Screening of an inserted dipole by interface states

A dipole placed inside a metal/Al₂O₃/SiO₂/silicon contact changes the electron barrier. The barrier change alters the charge in the states at the silicon surface, and this charge produces a potential drop across the stack that opposes the change. The derivation below gives the net barrier shift.

1. Premises and conventions

The x axis points from the metal to the silicon. The metal surface lies at x = 0. Al₂O₃ of thickness d₁ and permittivity ε₁ comes first, then SiO₂ of thickness d₂ and permittivity ε₂. The silicon surface lies at x = d₁ + d₂. Permittivities are absolute, ε = κε₀ with κ the relative value, and q is the positive elementary charge. Energies are electron energies.

(a) Each oxide is a linear dielectric with a uniform static permittivity. All charges are uniform in the plane of the layers.

(b) The dipole consists of two fixed sheets: charge τ per area in the Al₂O₃ at distance s₁ from the oxide/oxide interface, and charge −τ per area in the SiO₂ at distance s₂ from that interface. The sign of τ is free. The stack holds no other fixed charge.

(c) Interface states lie in the plane of the silicon surface. Their density D, per area and per energy, is constant across the silicon gap, from the valence edge E_V to the conduction edge E_C, and zero outside it. They are neutral when filled exactly up to a level E_N. The depth Φ_N = E_C − E_N is a fixed property of the surface.

(d) No bias is applied, and the states are in equilibrium with the metal, whose Fermi level is E_F.

(e) Silicon space charge is neglected, so the field on the silicon side of the interface is zero.

The barrier is Φ = E_C − E_F, with E_C taken at the silicon surface. Φ₀ denotes its value when both the dipole and the interface-state charge are absent. The dipole leaves D, Φ_N and Φ₀ unchanged.

2. Potential drop across the stack

Let σ be the charge per area in the interface states and K(x) the electric displacement along x. By Gauss's law, K rises across a charged sheet by the sheet's charge per area.

Beyond the silicon surface K = 0. The jump there is σ, so K = −σ just inside the SiO₂. Going towards the metal, one crosses the sheet −τ, and K becomes τ − σ. One then crosses the sheet τ, and K returns to −σ. Hence

K = τ − σ between the two sheets,
K = −σ in the rest of the stack.

The electron energy is −q times the electrostatic potential, so its slope is q times the field, or qK/ε. Integration from the metal to the silicon surface gives the energy change

q ∫ (K/ε) dx = −qσ(d₁/ε₁ + d₂/ε₂) + qτ(s₁/ε₁ + s₂/ε₂).

Define

A = d₁/ε₁ + d₂/ε₂,
U = qτ(s₁/ε₁ + s₂/ε₂).

A is the inverse of the stack capacitance per area. U is the bare dipole step, the energy change at σ = 0. A positive U raises the silicon bands relative to the metal Fermi level, and a negative U lowers them. The barrier is therefore

Φ = Φ₀ + U − qAσ.   (1)

3. Charge in the interface states

At temperature T the number of electrons in the states, per area, is D times the integral of the Fermi function from E_V to E_C. With E_g = E_C − E_V, these edges lie at Φ − E_g and Φ relative to E_F. The integral is elementary:

∫ dE / [exp(E/kT) + 1] = E_g − Φ + δ,
δ = kT ln[1 + exp(−(E_g − Φ)/kT)] − kT ln[1 + exp(−Φ/kT)].

In the neutral state the number is D(E_N − E_V) = D(E_g − Φ_N). The excess number of electrons per area is the difference, D(Φ_N − Φ + δ). Each excess electron carries charge −q, so

σ = qD(Φ − Φ_N − δ).   (2)

The term δ is the difference of two positive quantities, so its magnitude is below the larger of them. Since ln(1 + z) < z for z > 0,

|δ| < kT exp(−m/kT),

where m is the smaller of Φ and E_g − Φ, both taken positive. The further premise is now made that E_F lies many kT from both band edges, and δ is dropped:

σ = qD(Φ − Φ_N).   (3)

A barrier above Φ_N places E_N above the Fermi level. The states then lack electrons and σ is positive, in agreement with the sign of (3).

4. Self-consistent barrier

Insert (3) into (1):

Φ = Φ₀ + U − q²DA(Φ − Φ_N).

Collect the terms in Φ:

(1 + q²DA)Φ = Φ₀ + U + q²DA Φ_N.

Division by the bracket gives

Φ = S(Φ₀ + U) + (1 − S)Φ_N,   (4)
S = 1/(1 + q²DA) = 1/[1 + q²D(d₁/ε₁ + d₂/ε₂)].   (5)

Subtracting the same expression with U = 0 removes Φ₀ and Φ_N:

ΔΦ = S U.   (6)

This is the result: the barrier moves by the fraction S of the bare step. If both layers have the same permittivity ε and the total thickness is d, then A = d/ε and S = 1/(1 + q²Dd/ε).

5. Where the remainder of the step goes

By (3) and (6), the dipole changes the interface-state charge by

Δσ = qD ΔΦ = qDSU.

By (1), this charge adds to the barrier the energy

−qA Δσ = −q²DA S U = −(1 − S)U,

where the last step uses q²DA S = 1 − S from (5). The bare step U and this response add up to S U. For a negative U, the states take up D S|U| electrons per area, and their negative charge raises the silicon bands by (1 − S)|U|.

Three consequences follow.

First, S does not contain s₁ or s₂. The sheet positions enter through U alone, while the full thickness of each layer enters S. At fixed nonzero U and D > 0, thinning either layer with the other unchanged lowers A and gives a barrier shift of larger magnitude.

Second, S tends to 1 as D tends to zero, and the full step then reaches the barrier. As D grows without limit, S tends to zero and the barrier tends to Φ_N for any finite U.

Third, suppose a change of metal leaves the stack and the interface states unaltered and changes Φ₀ by the change in metal work function. Equation (4) then gives S as the slope of the barrier against the work function. The same factor governs the response to the metal and to the dipole.

6. Numerical illustration

Consider a model contact to n-type silicon at 300 K. The Al₂O₃ layer is modelled as corundum with its c axis normal to the layer, with the compiled relative permittivity κ₁ = 11.614 (Stokey 2021). The silicon gap is 1.12 eV (compiled value, Wing 2021). The remaining parameters are assumed:

thickness of the Al₂O₃: d₁ = 0.5 nm
thickness of the SiO₂: d₂ = 0.5 nm
relative permittivity of the SiO₂: κ₂ = 4
density of interface states: D = 5 × 10¹³ eV⁻¹ cm⁻²
barrier without dipole and state charge: Φ₀ = 0.8 eV
depth of the neutral level: Φ_N = 0.7 eV
bare dipole step: U = −0.5 eV

The negative U corresponds to negative τ: the negative sheet lies in the Al₂O₃ and the positive sheet in the SiO₂.

The layer sum, multiplied by ε₀, is

ε₀A = d₁/κ₁ + d₂/κ₂ = 0.168 nm.

The screening strength and the transmitted fraction are

q²DA = 1.52,
S = 1/(1 + q²DA) = 0.397.

Equation (4) gives a barrier of 0.740 eV without the dipole and 0.541 eV with it. The shift is

ΔΦ = S U = −0.198 eV,

less than half of the bare step in magnitude. The interface states take up 9.92 × 10¹² electrons per cm², and their charge returns 0.302 eV of the step.

The electron barrier Φ from (4) is plotted against the density of interface states D, without the dipole and with it, for Φ₀ = 0.8 eV, Φ_N = 0.7 eV, U = −0.5 eV and oxide layers of d₁ = 0.5 nm and d₂ = 0.5 nm with κ₁ = 11.614 and κ₂ = 4. The vertical distance between the curves is the magnitude of the shift ΔΦ. It shrinks as D grows, and both barriers approach Φ_N, one from above and the other from below.

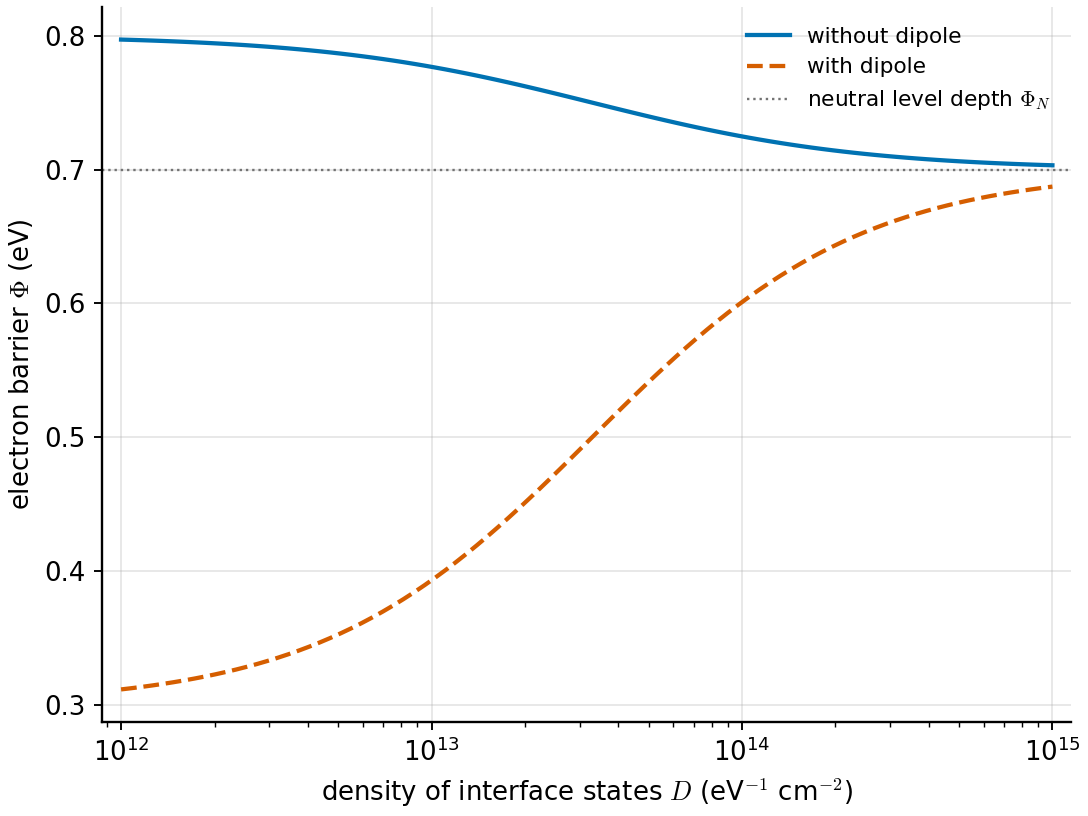

Both barriers lie inside the gap. A numerical solution of (1) and (2) with δ retained reproduces the shift to within one millionth of its value, which justifies dropping δ for these parameters. In this model contact, the assumed dipole therefore lowers the electron barrier by 0.198 eV.